# Orientation law for electromigration in a tin grain

## Premises and notation

A solder joint is modelled as a single tin grain that contains a dissolved metal, the solute. The following premises hold throughout.

- The grain is a tetragonal crystal with a fourfold rotation axis along the unit vector $\hat{\mathbf c}$ and a mirror plane that contains this axis.
- The temperature $T$ is uniform, and $k_B$ is Boltzmann's constant.
- The solute is an ideal dilute solution of number density $n$. Its flux $\mathbf J$, in atoms per area and time, is linear in the density gradient and in the force, with coefficients independent of $n$.
- The electromigration force on a solute atom is $\mathbf F=Z^*e\,\mathbf E$, where $\mathbf E$ is the electric field and $e>0$ is the elementary charge. The effective charge number $Z^*$ is taken to be a negative scalar, so the force points from cathode to anode.
- The $z$ axis lies along the force, $\mathbf F=F\hat{\mathbf z}$ with $F>0$. The $x$ axis is chosen so that $\hat{\mathbf c}=(\sin\theta,0,\cos\theta)$. Since $\hat{\mathbf c}$ and $-\hat{\mathbf c}$ label the same axis, $0\le\theta\le\pi/2$.

## Problem 1. The flux law

Write the flux as $\mathbf J=-\mathsf D\nabla n+n\,\mathsf M\mathbf F$, with a diffusivity tensor $\mathsf D$ and a mobility tensor $\mathsf M$. Taking $\mathsf M$ to be the same for forces of any origin, express it through $\mathsf D$.

**Solution.** Apply a force derived from a potential, $\mathbf F=-\nabla U$. In equilibrium the flux vanishes and the density follows the Boltzmann distribution, $n\propto\exp(-U/k_BT)$, so that $\nabla n=n\mathbf F/k_BT$. The flux law then reads

$$0=n\left(\mathsf M-\frac{\mathsf D}{k_BT}\right)\mathbf F .$$

This holds for every direction of $\mathbf F$, which gives the Nernst–Einstein relation $\mathsf M=\mathsf D/k_BT$. Hence

$$\mathbf J=\mathsf D\left(\frac{n\mathbf F}{k_BT}-\nabla n\right).\tag{1}$$

One tensor thus governs both diffusion and drift.

## Problem 2. The diffusivity tensor

Find the form that the symmetry of the grain imposes on $\mathsf D$.

**Solution.** Use crystal axes 1, 2, 3, with axis 3 along $\hat{\mathbf c}$ and axis 2 normal to the mirror plane. By Neumann's principle, $\mathsf R\mathsf D\mathsf R^{\mathsf T}=\mathsf D$ for each symmetry operation $\mathsf R$ of the crystal. For the quarter turn about axis 3,

$$\mathsf R=\begin{pmatrix}0&-1&0\\1&0&0\\0&0&1\end{pmatrix},\qquad
\mathsf R\mathsf D\mathsf R^{\mathsf T}=\begin{pmatrix}D_{22}&-D_{21}&-D_{23}\\-D_{12}&D_{11}&D_{13}\\-D_{32}&D_{31}&D_{33}\end{pmatrix}.$$

Comparison with $\mathsf D$ gives $D_{11}=D_{22}$ and $D_{12}=-D_{21}$. It also gives $D_{13}=-D_{23}$ together with $D_{23}=D_{13}$, so both of these vanish, and $D_{31}$ and $D_{32}$ vanish in the same way. The mirror reverses axis 2 and with it the signs of $D_{12}$ and $D_{21}$, which must therefore be zero.

Two coefficients remain, $D_a=D_{11}=D_{22}$ and $D_c=D_{33}$, and both are taken to be positive. With the unit tensor $\mathsf I$, the result in any Cartesian frame is

$$\mathsf D=D_a\,\mathsf I+(D_c-D_a)\,\hat{\mathbf c}\,\hat{\mathbf c}^{\mathsf T}.\tag{2}$$

Equation (2) contains no direction other than $\hat{\mathbf c}$, so turning the grain about its $c$ axis leaves the flux unchanged.

## Problem 3. The orientation law

For uniform $n$, find the flux along the force and across it. For $D_c>D_a$, find the largest angle between flux and force.

**Solution.** Inserting $\hat{\mathbf c}=(\sin\theta,0,\cos\theta)$ into (2) gives $D_{xy}=D_{yz}=0$ and

$$D_{xx}=D_a\cos^2\theta+D_c\sin^2\theta,\qquad D_{xz}=D_{zx}=(D_c-D_a)\sin\theta\cos\theta .$$

The remaining component in the $xz$ plane, $D_{zz}\equiv D(\theta)$, is the **orientation law**

$$\boxed{D(\theta)=D_c\cos^2\theta+D_a\sin^2\theta}\tag{3}$$

With $\nabla n=0$, equation (1) becomes

$$J_z=\frac{nF}{k_BT}\,D(\theta),\qquad J_x=\frac{nF}{k_BT}\,D_{xz},\qquad J_y=0 .$$

Thus $D(\theta)$ sets the flux along the force. In the term $D_c\cos^2\theta$, one cosine projects the force onto the $c$ axis, and the other projects the resulting flux back onto the force.

Define $r=D_c/D_a$ and $t=\tan\theta$. The angle $\delta$ from the force to the flux obeys

$$\tan\delta=\frac{J_x}{J_z}=\frac{(r-1)\,t}{r+t^2}.$$

For $r>1$ the flux is turned towards the $c$ axis. Since $r+t^2\ge2\sqrt r\,t$, with equality at $t=\sqrt r$, the largest deflection is

$$\tan\delta_{\max}=\frac{r-1}{2\sqrt r}\quad\text{at}\quad\tan\theta=\sqrt r .\tag{4}$$

## Problem 4. The role of side walls

Let the grain be unbounded along $y$ and $z$ but confined between two impermeable walls normal to $x$. For a uniform force, find the flux along $z$ in a steady state in which $n$ depends on $x$ alone.

**Solution.** In a steady state $\nabla\cdot\mathbf J=0$, so $J_x$ is constant. It vanishes at the walls and hence everywhere. The $x$ component of (1) then requires

$$\frac{dn}{dx}=\frac{D_{xz}}{D_{xx}}\,\frac{nF}{k_BT}.$$

This gradient contributes to the $z$ component of (1):

$$J_z=\frac{nF}{k_BT}\,D(\theta)-D_{zx}\frac{dn}{dx}=\frac{nF}{k_BT}\,D_w,\qquad D_w=D(\theta)-\frac{D_{xz}^2}{D_{xx}} .$$

The components found in Problem 3 satisfy $D_{xx}D_{zz}-D_{xz}^2=D_aD_c$. Therefore $D_w=D_aD_c/D_{xx}$, or

$$\frac1{D_w}=\frac{\cos^2\theta}{D_c}+\frac{\sin^2\theta}{D_a}.\tag{5}$$

For $D_c\ne D_a$, the coefficient $D_w$ equals $D(\theta)$ at $\theta=0$ and $\pi/2$ and is smaller in between. Using (3) for the flux along the force therefore carries the premise that no transverse density gradient builds up. The geometry of the next problem meets this premise.

## Problem 5. Life of a pad at fixed force

The grain now fills the layer $0<z<L$ and is unbounded in $x$ and $y$. The force is uniform, and $n$ depends on $z$ alone. At the cathode face, $z=0$, lies a pad of the solute metal with thickness $h$ and atom number density $N$.

Both faces hold the solute at its saturation density $n_s$: the pad replaces the atoms that leave, and the anode takes up those that arrive. Treat the faces as fixed and the flux as steady. Find the time $\tau_F$ in which the pad is used up, and the orientation that makes it longest.

**Solution.** The transverse flux does not cross the faces and does not vary with $x$, so it drops out of the atom balance. The steady state makes $J_z$ constant, and (1) gives

$$J_z=D(\theta)\left(\frac{nF}{k_BT}-\frac{dn}{dz}\right).$$

The general solution, with a constant $B$, is

$$n(z)=\frac{J_zk_BT}{D(\theta)F}+B\exp\!\left(\frac{Fz}{k_BT}\right).$$

The condition $n(0)=n(L)$ forces $B=0$. The density is then $n_s$ throughout, and the pad dissolves by drift alone, with $J_z=n_sFD(\theta)/k_BT$. The pad holds $Nh$ atoms per unit area, so its life is $Nh/J_z$:

$$\tau_F(\theta)=\frac{Nh\,k_BT}{n_sF\,\left(D_c\cos^2\theta+D_a\sin^2\theta\right)}.\tag{6}$$

From (3), $dD/d\theta=-(D_c-D_a)\sin2\theta$. If $D_c>D_a$, the diffusivity falls steadily from $\theta=0$ to $\pi/2$, and **the pad lives longest with $c$ normal to the force**. The ratio of longest to shortest life is

$$\frac{\tau_F(\pi/2)}{\tau_F(0)}=\frac{D_c}{D_a}=r .$$

If $D_c<D_a$, the order is reversed.

## Problem 6. Life of a pad at fixed current

Let the faces of the same layer be equipotentials, and let the grain obey Ohm's law with a uniform conductivity tensor. Fix the magnitude $j$ of the current density normal to the faces. Under what condition does the pad still live longest at $\theta=\pi/2$?

**Solution.** The field is static and depends on $z$ alone, so $\nabla\times\mathbf E=0$ makes $E_x$ and $E_y$ constant. They vanish on the equipotential faces and hence throughout the layer. The field and the force thus lie along $z$, and a fixed voltage across the layer realises the fixed force of Problem 5.

The symmetry argument of Problem 2 applies to the conductivity too, with principal values $\sigma_a$ and $\sigma_c$. Hence

$$j=\sigma(\theta)\,|\mathbf E|,\qquad\sigma(\theta)=\sigma_c\cos^2\theta+\sigma_a\sin^2\theta .$$

At fixed $j$ the force $F=|Z^*|ej/\sigma(\theta)$ depends on orientation, and (6) becomes

$$\tau_j(\theta)=\frac{Nh\,k_BT}{n_s|Z^*|ej}\;\frac{\sigma(\theta)}{D(\theta)}.\tag{7}$$

With $u=\cos^2\theta$, both $\sigma=\sigma_a+(\sigma_c-\sigma_a)u$ and $D=D_a+(D_c-D_a)u$ are linear in $u$. The quotient rule gives

$$\frac{d}{du}\,\frac{\sigma}{D}=\frac{\sigma_cD_a-\sigma_aD_c}{D^2},$$

whose sign is independent of $u$. The life therefore rises steadily towards $u=0$, that is $\theta=\pi/2$, if and only if

$$\frac{D_c}{\sigma_c}>\frac{D_a}{\sigma_a}.\tag{8}$$

At $\theta=\pi/2$ the off-diagonal conductivity vanishes, so the current runs along $z$ and $c$ is normal to the current. With $s=\sigma_c/\sigma_a$, condition (8) reads $r>s$, and

$$\frac{\tau_j(\pi/2)}{\tau_j(0)}=\frac rs .$$

For an isotropic conductivity, (8) reduces to $D_c>D_a$. For $1<r<s$, the orientation that is best at fixed force is the worst at fixed current.

## Problem 7. The width of the favourable range

For $r\ge2s$, find the angle $\theta_{1/2}$ at which $\tau_j$ is half its maximum. If $\hat{\mathbf c}$ is distributed uniformly over all directions, what fraction $p$ of grains gives at least this life?

**Solution.** Equation (7) gives

$$\frac{\tau_j(\theta)}{\tau_j(\pi/2)}=\frac{1+(s-1)u}{1+(r-1)u}.$$

Setting this equal to $1/2$ yields $(r+1-2s)\,u=1$, and $r\ge2s$ ensures $u\le1$. For uniformly distributed axes, $\theta$ has the probability density $\sin\theta$ on $0\le\theta\le\pi/2$. Since the life rises with $\theta$,

$$p=\int_{\theta_{1/2}}^{\pi/2}\sin\theta\,d\theta=\cos\theta_{1/2}=\frac1{\sqrt{r+1-2s}}.\tag{9}$$

The corresponding result at fixed force follows by putting $s=1$.

## Problem 8. A silver pad on a model tin grain

A silver pad of thickness $h$ = 200 nm dissolves into a tin layer at $T$ = 425 K and $j$ = 1 × 10⁴ A/cm². Describe Ag in Sn by the following assumed round parameters. The results belong to this model and are not measured properties of either metal.

| Parameter | Assumed value |
|---|---|
| Solute diffusivity $D_c$ | 3 × 10⁻⁹ cm²/s |
| Solute diffusivity $D_a$ | 6 × 10⁻¹¹ cm²/s |
| Conductivity $\sigma_c$ | 5 × 10⁶ S/m |
| Conductivity $\sigma_a$ | 7 × 10⁶ S/m |
| Magnitude of $Z^*$ | 5 |
| Saturation density $n_s$ | 3 × 10¹⁹ cm⁻³ |
| Pad atom density $N$ | 6 × 10²² cm⁻³ |

Find the pad life as a function of orientation at this current density. Compare it with the life at a fixed force equal to the force that the current produces at $\theta=\pi/2$. Then evaluate (4), (5) and (9).

**Solution.** The anisotropy ratios are $r$ = 50 and $s$ = 0.714. Both $r>1$ and $r>s$ hold, so $\theta=\pi/2$ gives the longest life under either drive.

At that orientation the field has magnitude $j/\sigma_a$ = 14.3 V/m, and the force is $F$ = 71.4 eV/m. Equation (3), equation (6) with this force, and equation (7) give:

| $\theta$ (degrees) | $D(\theta)$ (cm²/s) | $\tau_F$ (s) | $\tau_j$ (s) |
|---|---|---|---|
| 0 | 3.00 × 10⁻⁹ | 6.84 × 10⁵ | 4.88 × 10⁵ |
| 30 | 2.26 × 10⁻⁹ | 9.05 × 10⁵ | 7.11 × 10⁵ |
| 60 | 7.95 × 10⁻¹⁰ | 2.58 × 10⁶ | 2.40 × 10⁶ |
| 80 | 1.49 × 10⁻¹⁰ | 1.38 × 10⁷ | 1.37 × 10⁷ |
| 90 | 6.00 × 10⁻¹¹ | 3.42 × 10⁷ | 3.42 × 10⁷ |

The two lives are related by $\tau_j/\tau_F=\sigma(\theta)/\sigma_a$. Because $\sigma_c<\sigma_a$ in the model, tilting $c$ towards the layer normal raises the field at fixed current and makes $\tau_j$ shorter than $\tau_F$.

By (4), the flux deviates from the force by up to 73.9°, a value reached at $\theta$ = 82.0°. If side walls block the transverse flux, (5) gives $D_w$ = 7.95 × 10⁻¹¹ cm²/s at $\theta$ = 60°. This is smaller by a factor of 10.0 than the tabulated value for the unbounded layer.

By (9), $\theta_{1/2}$ = 81.8°. The pad keeps at least half of its longest life at fixed current when $c$ lies within 8.17° of the pad plane, which is the case for 14.2 % of randomly oriented grains.

How quickly is the long life lost when $c$ tilts out of the pad plane? The plot shows, against $\theta$ and on a logarithmic scale, the life $\tau_j$ of the model pad at $j$ = 1 × 10⁴ A/cm² and its life $\tau_F$ at $F$ = 71.4 eV/m, both at $T$ = 425 K. The curves share their maximum at $\theta=\pi/2$ and fall steeply together, $\tau_j$ reaching half of it after a tilt of only 8.17°, before they level off towards $\theta=0$, where $\tau_j/\tau_F=s$ = 0.714.

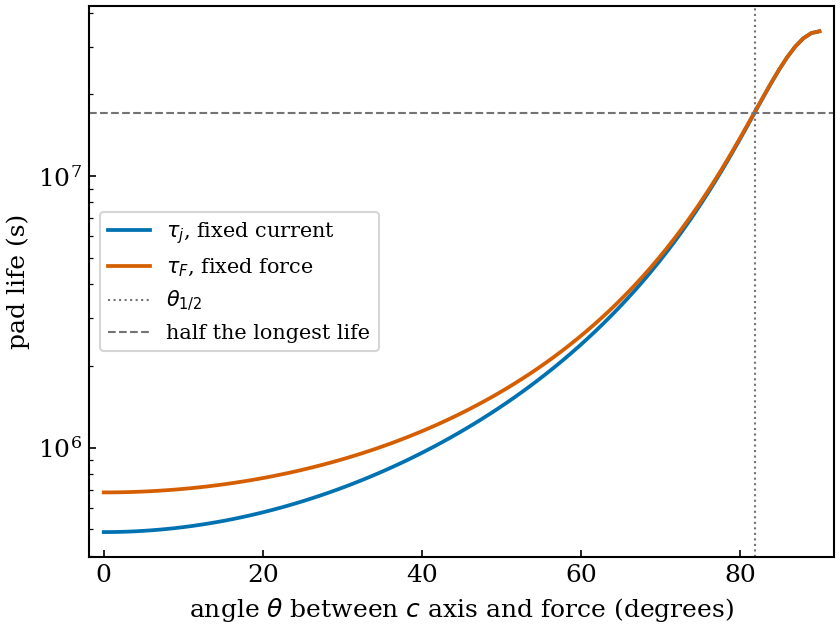

Turning $c$ from parallel to the current to normal to it lengthens the life of the model silver pad by a factor of 50 at fixed force and by a factor of 70 at fixed current.